## Oxide thinning by SiO permeation without voids

**Student:** I have a thin thermal oxide on silicon, annealed in vacuum at 1000 °C. It gets thinner without opening voids. I want its lifetime and the diffusivity of SiO from the thickness readings.

**Lecturer:** You'll get the first and a product that contains the second. These are the readings, made up for the exercise and rounded as data are:

| Anneal time (s) | Oxide thickness (nm) |
|---|---|
| 0 | 2.05 |
| 40000 | 1.79 |
| 80000 | 1.56 |
| 120000 | 1.21 |
| 160000 | 0.82 |

Each thickness has an independent random error of zero mean and standard deviation $\sigma=$ 0.03 nm. The times carry no error. A collector facing the sample also caught the departing SiO. Over the full anneal it took up 5.5 × 10¹⁵ molecules per cm² of sample, with a standard deviation of 3 × 10¹⁴ per cm². This value is made up as well, and it counts every molecule that left.

### From the first two readings to a law

**Student:** The lifetime is easy. The first two readings give a rate, and I divide the initial thickness by it. That makes 3.15 × 10⁵ s.

**Lecturer:** That presumes a constant rate. Let's see what permeation implies. At the interface, silicon and oxide react:

$$\mathrm{Si}+\mathrm{SiO_2}\rightarrow 2\,\mathrm{SiO}.$$

Take these premises. The oxide is laterally uniform. The SiO concentration just inside the oxide at the interface is a constant $C$. At the outer surface it is zero, because the vacuum is a perfect sink. SiO crosses the oxide with constant diffusivity $D$, without reacting on the way, and no other process changes the thickness.

With $z$ measured from the interface to the surface at $z=x$, the steady profile is linear, $c(z)=C(1-z/x)$. Fick's law gives the outward flux

$$J=-D\,\frac{dc}{dz}=\frac{DC}{x}.$$

**Student:** Then the oxide loses $J$ formula units per area and time. One silicon atom in SiO₂, one in SiO.

**Lecturer:** Count oxygen instead. A unit of SiO₂ holds two oxygen atoms and each SiO carries off one. So two molecules leave per unit lost, and the second silicon atom comes from the substrate. With $N$ the number density of SiO₂ formula units,

$$N\,\frac{dx}{dt}=-\frac{J}{2}=-\frac{DC}{2x}.$$

Multiply by $2x/N$ and integrate from $x_0$ at $t=0$:

$$x^2=x_0^2-\frac{DC}{N}\,t,\qquad \tau=\frac{N x_0^2}{DC}.$$

The lifetime $\tau$ is the time at which $x$ reaches zero.

**Student:** You used a steady profile in a film whose thickness changes. That looks like cheating.

**Lecturer:** Compare two times. Diffusion across the film takes a time of order $x^2/D$. The thickness changes on the scale

$$\frac{x}{|dx/dt|}=\frac{2Nx^2}{DC}.$$

The first divided by the second is $C/(2N)$. The diffusivity cancels, so a slow diffuser does no harm by itself. The premise we need is $C\ll N$, and I add it to the list.

**Student:** And my constant rate?

**Lecturer:** The initial slope of the law is $-DC/(2Nx_0)$. Its tangent reaches zero thickness at $2Nx_0^2/(DC)=2\tau$, twice the lifetime. Your secant lies between the first two readings, so it has picked up some of the acceleration, but it still extrapolates a rate that grows as $1/x$.

### Do the readings support the law?

**Student:** Perhaps the rate really is constant, and your curve is a story.

**Lecturer:** Then fit a straight line $x=p-qt$ to the five readings by least squares. The sum of squared residuals divided by $\sigma^2$ is $\chi^2=$ 12.8. Five readings minus two parameters leave three degrees of freedom. If the line were true and the errors Gaussian, the probability of a value at least this large would be

$$\operatorname{erfc}\sqrt{\chi^2/2}+\sqrt{2\chi^2/\pi}\;e^{-\chi^2/2},$$

which is 0.0050. I reject the constant rate at the one percent level.

**Student:** Now do the same for your law.

**Lecturer:** Put $y_i=x_i^2$ and write the law as $y=a-bt$, with

$$a=x_0^2,\qquad b=\frac{DC}{N}.$$

It is linear in its parameters. But the errors of the $y_i$ are unequal: an error $e$ in $x$ changes $y$ by $2xe+e^2$. To first order, the standard deviation of $y_i$ is $2x_i\sigma$.

**Student:** You dropped $e^2$. Its mean is $\sigma^2$, not zero, so squaring biases your data.

**Lecturer:** It does, by $\sigma^2$. Relative to the standard deviation $2x_i\sigma$ this is $\sigma/(2x_i)$. The ratio is largest for the thinnest film, where it is 1.8 %. I keep first order in $\sigma$ throughout.

So weight each point by $w_i=1/(2x_i\sigma)^2$ and minimise

$$\chi^2=\sum_i w_i\,(y_i-a+bt_i)^2.$$

Define $S_k=\sum_i w_it_i^k$, $V_k=\sum_i w_it_i^ky_i$ and $\Delta=S_0S_2-S_1^2$. Setting the derivatives with respect to $a$ and $b$ to zero gives

$$S_0a-S_1b=V_0,\qquad S_1a-S_2b=V_1,$$

and therefore

$$a=\frac{S_2V_0-S_1V_1}{\Delta},\qquad b=\frac{S_1V_0-S_0V_1}{\Delta}.$$

The readings yield $a=$ 4.13 nm² and $b=$ 2.18 × 10⁻⁵ nm²/s. The fitted curve compares with the data as follows:

| Time (s) | Reading (nm) | Fit $\sqrt{a-bt}$ (nm) |
|---|---|---|
| 0 | 2.05 | 2.03 |
| 40000 | 1.79 | 1.81 |
| 80000 | 1.56 | 1.55 |
| 120000 | 1.21 | 1.23 |
| 160000 | 0.82 | 0.809 |

Here $\chi^2=$ 1.62, again with three degrees of freedom. That is below three, the mean expected for a true law, so these data give no reason to reject it.

**Student:** Your weights contain the readings, and the readings are wrong. You've built the errors into the weights.

**Lecturer:** At second order. If the data lay on the line, any positive weights would return the same $a$ and $b$. An error in a weight therefore acts through a residual, which is itself of first order. Their product is of second order, and we've agreed to drop that.

### How the errors carry through

**Student:** Fine. How uncertain are $a$ and $b$?

**Lecturer:** Both are linear in the $y_i$:

$$a=\sum_i\alpha_iy_i,\quad \alpha_i=\frac{w_i(S_2-S_1t_i)}{\Delta},\qquad b=\sum_i\beta_iy_i,\quad \beta_i=\frac{w_i(S_1-S_0t_i)}{\Delta}.$$

The $y_i$ are independent, with variances $1/w_i$. For the slope,

$$\sigma_b^2=\sum_i\frac{\beta_i^2}{w_i}=\frac{S_0S_1^2-2S_0S_1^2+S_0^2S_2}{\Delta^2}=\frac{S_0}{\Delta}.$$

The same expansion of $\sum_i\alpha_i^2/w_i$ and $\sum_i\alpha_i\beta_i/w_i$ gives

$$\sigma_a^2=\frac{S_2}{\Delta},\qquad \operatorname{cov}(a,b)=\frac{S_1}{\Delta}.$$

The initial thickness is $x_0=\sqrt a=$ 2.03 nm. Since $da=2x_0\,dx_0$, its standard deviation is $\sigma_a/(2x_0)=$ 0.021 nm. That is smaller than $\sigma$, because the later readings help to fix the starting point.

**Student:** And the lifetime is $\tau=a/b$. I add the relative errors in quadrature and get 3.6 %.

**Lecturer:** You've left out the covariance. Differentiate:

$$\frac{d\tau}{\tau}=\frac{da}{a}-\frac{db}{b}.$$

Square and average:

$$\left(\frac{\sigma_\tau}{\tau}\right)^2=\frac{\sigma_a^2}{a^2}+\frac{\sigma_b^2}{b^2}-\frac{2\operatorname{cov}(a,b)}{ab}.$$

The covariance $S_1/\Delta$ is positive, so the last term lowers the error. The result is 1.4 %.

**Student:** A ratio known better than its own denominator? That sounds suspicious.

**Lecturer:** The errors move together. If the fit puts the intercept too high, it tends to make the line too steep, and the two shifts partly cancel where the line meets the time axis. The lifetime is

$\tau=$ 1.90 × 10⁵ s, with a standard deviation of 2700 s.

After the last reading, 3.01 × 10⁴ s remain in the model. That part is an extrapolation: it carries the same premises down to zero thickness.

Anneal time $t$ runs along the horizontal axis of the figure, which shows the readings with the fitted law, for $a=$ 4.13 nm² and $b=$ 2.18 × 10⁻⁵ nm²/s, and with the straight-line fit. The law bends down with the readings and drops ever more steeply to zero at $\tau$. The straight line runs above the first and last readings and below the middle one, and it still leaves oxide at $\tau$.

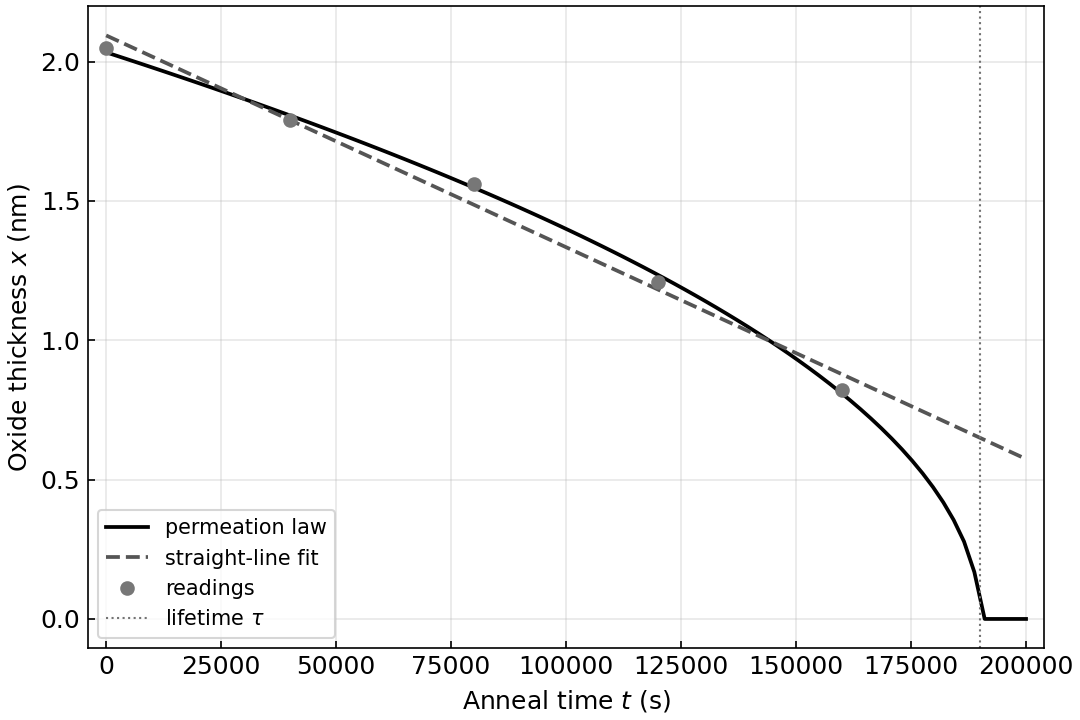

### The product you can have, and the factors you can't

**Student:** Now give me $D$.

**Lecturer:** The slope gives $DC=Nb$. I take an assumed density $N=$ 2.3 × 10²² formula units per cm³. Then

$DC=$ 5000 cm⁻¹ s⁻¹.

Replace $D$ by $kD$ and $C$ by $C/k$, with any positive $k$. The flux and the thickness stay the same at every time. Neither the readings nor the collector can tell the two cases apart, so within the quasi-steady model they determine the product and leave its factors open.  You need an independent value of $C$ or of $D$.

**Student:** Then at least give me an honest error for the product. Your thickness gauge may be miscalibrated.

**Lecturer:** Let all thicknesses be multiplied by $1+\epsilon$. Then $a$ and $b$ are both multiplied by $(1+\epsilon)^2$. Their ratio doesn't change, so the lifetime is immune to a common scale error. It doesn't contain the assumed density either, since $\tau=a/b$. The product $DC=Nb$ is exposed to both. To first order, with independent errors,

$$\left(\frac{\sigma_{DC}}{DC}\right)^2=\left(\frac{\sigma_b}{b}\right)^2+(2\sigma_\epsilon)^2+\left(\frac{\sigma_N}{N}\right)^2.$$

I assume $\sigma_\epsilon=$ 2 % for the scale and $\sigma_N/N=$ 3 % for the density. The relative error of $DC$ is then 5.8 %, or 290 cm⁻¹ s⁻¹.

### Asking the collector about the factor 2

**Student:** I'm still not convinced by two molecules per formula unit. If I'm right and it's one, your product is off by a factor of two.

**Lecturer:** Then let the catch decide. Let $\nu$ be the number of SiO molecules that leave per SiO₂ unit lost. If $Q$ molecules per area leave while the oxide thins by $\delta=x_1-x_5$, where $x_1$ and $x_5$ are the first and last readings, then

$$\nu=\frac{Q}{N\delta}.$$

This is a balance of numbers and uses no diffusion law. The two readings contribute a variance $2\sigma^2$ to $\delta$, and a scale error enters once:

$$\left(\frac{\sigma_\nu}{\nu}\right)^2=\left(\frac{\sigma_Q}{Q}\right)^2+\frac{2\sigma^2}{\delta^2}+\sigma_\epsilon^2+\left(\frac{\sigma_N}{N}\right)^2.$$

The data give $\nu=$ 1.94, with a standard deviation of 0.14. Two lies within one standard deviation. Your value of one lies 6.6 standard deviations away.

**Student:** All right, two. But the density is still your assumption.

**Lecturer:** The catch can also replace it. Integrate the flux along the fitted curve:

$$Q=\int_0^{t}\frac{DC}{\sqrt{a-bt'}}\,dt'=\frac{2DC}{b}\left[x(0)-x(t)\right].$$

With the measured thickness loss $\delta$ in place of the bracket,

$$DC=\frac{bQ}{2\delta}.$$

Neither $N$ nor the stoichiometry appears. The value is 4860 cm⁻¹ s⁻¹.

**Student:** So you have two independent values that agree.

**Lecturer:** Not independent: both contain $b$. Divide the second by the first and you get

$$\frac{bQ/(2\delta)}{Nb}=\frac{Q}{2N\delta}=\frac{\nu}{2}.$$

Their agreement is the same test as $\nu=2$, with the same relative error. It checks the density and the stoichiometry together, and it says nothing new about the slope.

**Student:** One last attempt. When half the oxide has gone, half the lifetime has gone?

**Lecturer:** Put $x=x_0/2$ into $x^2=x_0^2(1-t/\tau)$. You get $t=3\tau/4$. The second half of the thickness disappears in the last quarter of the lifetime, three times as fast on average as the first half.